# How many bare sites does pairwise adsorption strand on a randomly pre-blocked row?

**Question.** I am modelling the modification step of an atomic layer etch: H₂S adsorbs along a chain of sites on InP(110), and each molecule needs two adjacent empty sites. Before the dose, some sites are already blocked at random, so that each site is empty with probability $p=$ 0.7. Adsorbed molecules don't move. What fraction of the sites stays bare however long I dose, and would a cleaner row leave fewer bare sites?

**Answer.** In this model the final bare fraction, counted per site of the whole row, is

$$\theta_\infty(p)=p\,e^{-2p}.$$

It is greatest at $p=1/2$, where it equals $1/(2e)$, or 0.184. Your row lies above that value of $p$, so a cleaner row does leave fewer bare sites. For a row with $p$ below 1/2, a slight cleaning leaves more bare sites. The derivation follows the probability of finding several empty sites in succession. A second count, based on separate empty runs, then confirms the result.

## Premises and conventions

1. The row is infinite and one-dimensional. At $t=0$ each site is empty with probability $p$ and blocked with probability $1-p$, independently of all others. Blocked sites stay blocked.
2. Each pair of neighbouring sites receives adsorption attempts at random times, as a Poisson process of constant rate $k$. The processes of different pairs are independent of each other and of the initial blocking.
3. An attempt succeeds if both sites of the pair are empty. The molecule then occupies both sites. Otherwise nothing changes.
4. Adsorbed molecules neither move nor desorb.

A site is called *bare* if it is neither blocked initially nor occupied by an adsorbate. All fractions are expected numbers per site, and blocked sites count in the denominator. Time is measured by the dimensionless exposure $\tau=kt$.

## Step 1: Rate equations for empty strings

Let $P_n(\tau)$ be the probability that $n$ specified consecutive sites are all bare. The sites beyond the two ends may be in any state. The premises are the same at every position, so $P_n$ doesn't depend on where the string lies. The bare fraction is $P_1$, and the initial values are

$$P_n(0)=p^n .$$

No process creates bare sites, so $P_n$ can only decrease. An empty string of $n$ sites is destroyed in two ways:

- **Adsorption inside the string.** There are $n-1$ pairs with both sites inside. Given that the string is empty, an attempt on any of them succeeds. The loss rate is $(n-1)P_n$ per unit of $\tau$.
- **Adsorption across an end.** Two pairs have one site inside the string and one outside. An attempt on such a pair succeeds if the outside site is bare as well, which means that $n+1$ consecutive sites are bare. Each end contributes a loss rate $P_{n+1}$.

Attempts after a given moment are independent of the configuration at that moment, and two attempts on these pairs within $d\tau$ have a probability of order $d\tau^2$. Hence

$$\frac{dP_n}{d\tau}=-(n-1)P_n-2P_{n+1},\qquad n\ge 1. \tag{1}$$

For $n=1$ there is no inside pair, and the equation reads $dP_1/d\tau=-2P_2$. This is an infinite chain of equations, since each $P_n$ requires $P_{n+1}$. It can nevertheless be solved without truncation.

## Step 2: Remove the inside losses

Define $Q_n$ by

$$P_n=e^{-(n-1)\tau}Q_n .$$

Differentiation gives

$$\frac{dP_n}{d\tau}=-(n-1)P_n+e^{-(n-1)\tau}\frac{dQ_n}{d\tau}.$$

The first term cancels the inside loss in (1). With $P_{n+1}=e^{-n\tau}Q_{n+1}$, what remains is

$$\frac{dQ_n}{d\tau}=-2e^{-\tau}Q_{n+1}.$$

Now replace the exposure by

$$u=1-e^{-\tau},\qquad du=e^{-\tau}d\tau .$$

As $\tau$ runs from zero to infinity, $u$ runs from 0 towards 1. The equations become

$$\frac{dQ_n}{du}=-2Q_{n+1},\qquad Q_n(u=0)=p^n. \tag{2}$$

## Step 3: Solve the whole chain

Repeated use of (2) gives every derivative of $Q_n$:

$$\frac{d^mQ_n}{du^m}=(-2)^mQ_{n+m}.$$

At $u=0$ this derivative equals $(-2)^mp^{n+m}$. Taylor's theorem with remainder therefore states

$$Q_n(u)=\sum_{l=0}^{m-1}\frac{(-2u)^l}{l!}\,p^{n+l}+\frac{(-2u)^m}{m!}\,Q_{n+m}(\xi),\qquad 0\le\xi\le u .$$

The remainder must vanish as $m$ grows. Since $P_{n+m}$ is a probability, it is at most 1. With $e^{-\tau}=1-u$, the definition of $Q_n$ then gives

$$0\le Q_{n+m}(\xi)\le(1-\xi)^{-(n+m-1)}\le(1-u)^{-(n+m-1)} .$$

The size of the remainder is thus at most

$$\frac{(2u)^m}{m!}\,(1-u)^{-(n+m-1)} .$$

For fixed $u<1$ the numerator and the bracket together grow as a power $c^m$ with constant $c$, while $m!$ grows faster than any such power. The remainder tends to zero, and the series sums to an exponential:

$$Q_n(u)=p^n\sum_{l=0}^{\infty}\frac{(-2pu)^l}{l!}=p^ne^{-2pu}.$$

Returning to the original variables gives

$$P_n(\tau)=p^n e^{-(n-1)\tau}\exp\!\left[-2p\left(1-e^{-\tau}\right)\right]. \tag{3}$$

The argument also shows that no other set of probabilities satisfies (1) with these initial values, because the Taylor series fixes $Q_n$ at every $u<1$.

## Step 4: Let the exposure grow without limit

For $n=1$, equation (3) is the bare fraction at finite exposure:

$$\theta(\tau)=P_1(\tau)=p\exp\!\left[-2p\left(1-e^{-\tau}\right)\right]. \tag{4}$$

As $\tau\to\infty$, $e^{-\tau}\to0$, so

$$\boxed{\theta_\infty=p\,e^{-2p}}$$

For $n=2$, the additional factor $e^{-\tau}$ makes $P_2$ tend to zero. Any given pair of neighbours is therefore left empty with probability zero. The remaining bare sites are isolated, and under premise 3 none of them can accept a molecule. This is why they are stranded.

The rate constant $k$ has dropped out of the final fraction. It sets how fast the limit is approached, while $p$ sets the limit itself.

## Step 5: Confirm it by counting runs

The same fraction follows without any rate equation. Take $0<p<1$. The initially blocked sites then divide the row into separate runs of empty sites, each finite with probability one. Adsorption in one run doesn't affect another.

Let $E_m$ be the expected number of sites finally stranded in a run of $m$ empty sites. Clearly $E_0=0$ and $E_1=1$. For $m\ge2$, the first molecule lands on each of the $m-1$ pairs with equal probability, because all pairs have the same rate. It leaves two separate runs of lengths $j$ and $m-2-j$, where $j=0,\dots,m-2$. Both lengths take the same set of values, so

$$(m-1)E_m=2\sum_{j=0}^{m-2}E_j. \tag{5}$$

For example, $E_2=0$, $E_3=1$ and $E_4=2/3$. The last value can be read off directly: in a run of four, the middle pair is chosen first with probability 1/3 and strands two sites, while either end pair leaves a pair that is filled later.

Define $G(x)=\sum_m E_mx^m$. Since $0\le E_m\le m$, the series converges for $0\le x<1$. Multiplying (5) by $x^m$ and summing gives

$$xG'-G=\frac{2x^2}{1-x}\,G .$$

The terms $m=0$ and $m=1$ contribute zero on both sides, so they may be included. For $0<x<1$, $G$ is positive, and division by $xG$ yields

$$\frac{G'}{G}=\frac1x+\frac{2x}{1-x}=\frac1x-2+\frac{2}{1-x}.$$

Integration, with $G/x\to E_1=1$ as $x\to0$, gives

$$G(x)=\frac{x\,e^{-2x}}{(1-x)^2}.$$

A run of exactly $m$ empty sites starts at a specified site with probability $(1-p)^2p^m$: one blocked site stands before it, $m$ empty sites follow, and another blocked site ends it. Assign each stranded site to the starting site of its run. Because the row is statistically the same everywhere, this assignment leaves the mean number per site unchanged. Therefore

$$\theta_\infty=(1-p)^2\sum_{m=1}^{\infty}p^mE_m=(1-p)^2G(p)=p\,e^{-2p},$$

in agreement with Step 4.

## Step 6: Find the worst starting condition

The derivative of the final bare fraction is

$$\frac{d\theta_\infty}{dp}=(1-2p)e^{-2p}.$$

It is positive for $p<1/2$ and negative for $p>1/2$. On the interval from 0 to 1 the maximum therefore lies at $p=1/2$, with

$$\theta_{\max}=\frac{1}{2e}.$$

Stranded sites have two sources. A site that is empty at the start between two blocked neighbours can never adsorb. Such sites make up the fraction

$$\theta_{\text{initial}}=p(1-p)^2 .$$

All other stranded sites had an empty neighbour at the start and lost it to adsorption on a neighbouring pair. Their fraction is the difference

$$\theta_{\text{created}}=p\left[e^{-2p}-(1-p)^2\right],$$

which is non-negative because $e^{-p}\ge1-p\ge 0$.

Sites isolated at the start are compared with sites isolated by adsorption, and both with their sum $\theta_\infty$, as functions of $p$ in the limit of unlimited exposure. The initial blocking accounts for most stranded sites when $p$ is small, and adsorption accounts for most of them when the row is nearly clean. At $p=1/2$ the first part is already falling as fast as the second is rising, which puts the maximum of the sum there.

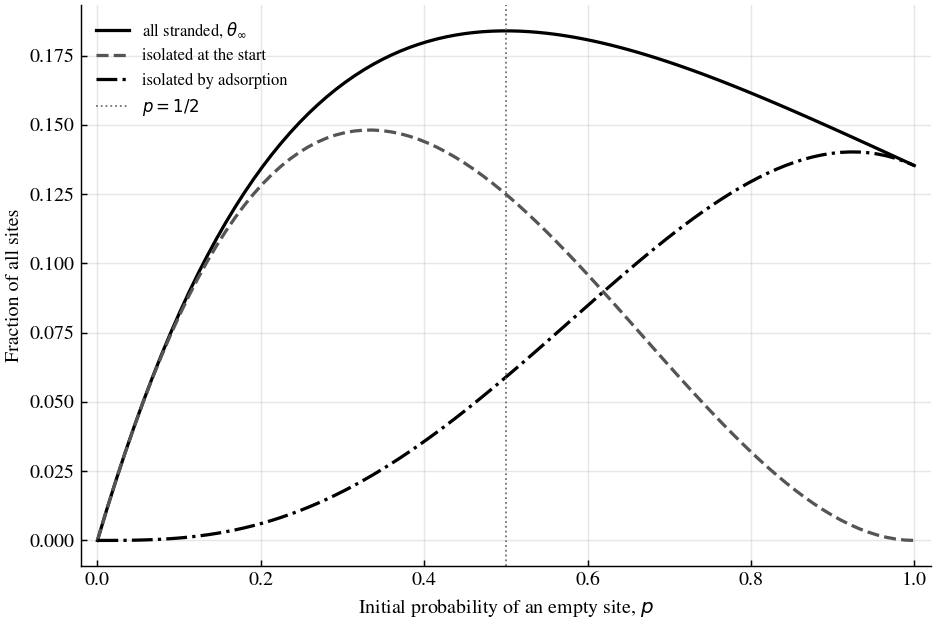

The *fraction of initially empty sites* that ends up stranded is a different quantity:

$$\frac{\theta_\infty}{p}=e^{-2p}.$$

It falls steadily as $p$ rises. The maximum at $p=1/2$ arises when this falling probability is multiplied by the rising supply $p$ of empty sites.

## Your row: H₂S on an InP(110) chain

I treat the chain as a model system that obeys premises 1 to 4, with one H₂S molecule taking two adjacent sites. That site requirement is an assumption of the model. With $p=$ 0.7, the final state per site of the row is:

| Quantity | Formula | Value |
|---|---|---|
| Blocked from the start | $1-p$ | 0.300 |
| Covered by adsorbed H₂S | $p(1-e^{-2p})$ | 0.527 |
| Stranded bare sites | $p\,e^{-2p}$ | 0.173 |
| of these, isolated at the start | $p(1-p)^2$ | 0.0630 |
| of these, isolated by adsorption | $p[e^{-2p}-(1-p)^2]$ | 0.110 |

The first three fractions add up to 1. Each molecule covers two sites, so the row takes up 0.264 molecules per site. Of the sites that were empty at the start, a fraction 0.247 is stranded. Most of the stranded sites were isolated by the adsorption itself, not by the initial blocking.

For comparison, an initially clean row has $p=1$ and ends with a bare fraction $e^{-2}$, or 0.135. This is below the value for your row, so removing all the initial blocking would reduce the number of bare sites. Blocking more sites before the dose, down to $p=1/2$, would increase it.

For your row, the final bare fraction alone doesn't identify $p$. Since $\theta_\infty$ rises from zero to its maximum and then falls, a row with $p=$ 0.342 ends with the same bare fraction as yours.

The time needed follows from (4). Let the bare fraction exceed its final value by a relative amount $\delta$. Dividing (4) by $\theta_\infty$ gives

$$1+\delta=\exp\!\left(2p\,e^{-\tau}\right),\qquad
t_\delta=\frac1k\ln\frac{2p}{\ln(1+\delta)},$$

for $0<\ln(1+\delta)<2p$. With an assumed attempt rate $k=$ 0.5 s⁻¹ per pair and $\delta=$ 0.01, the dose must last 9.89 s. A longer dose brings the bare fraction closer to 0.173, but under these premises no dose brings it below that value.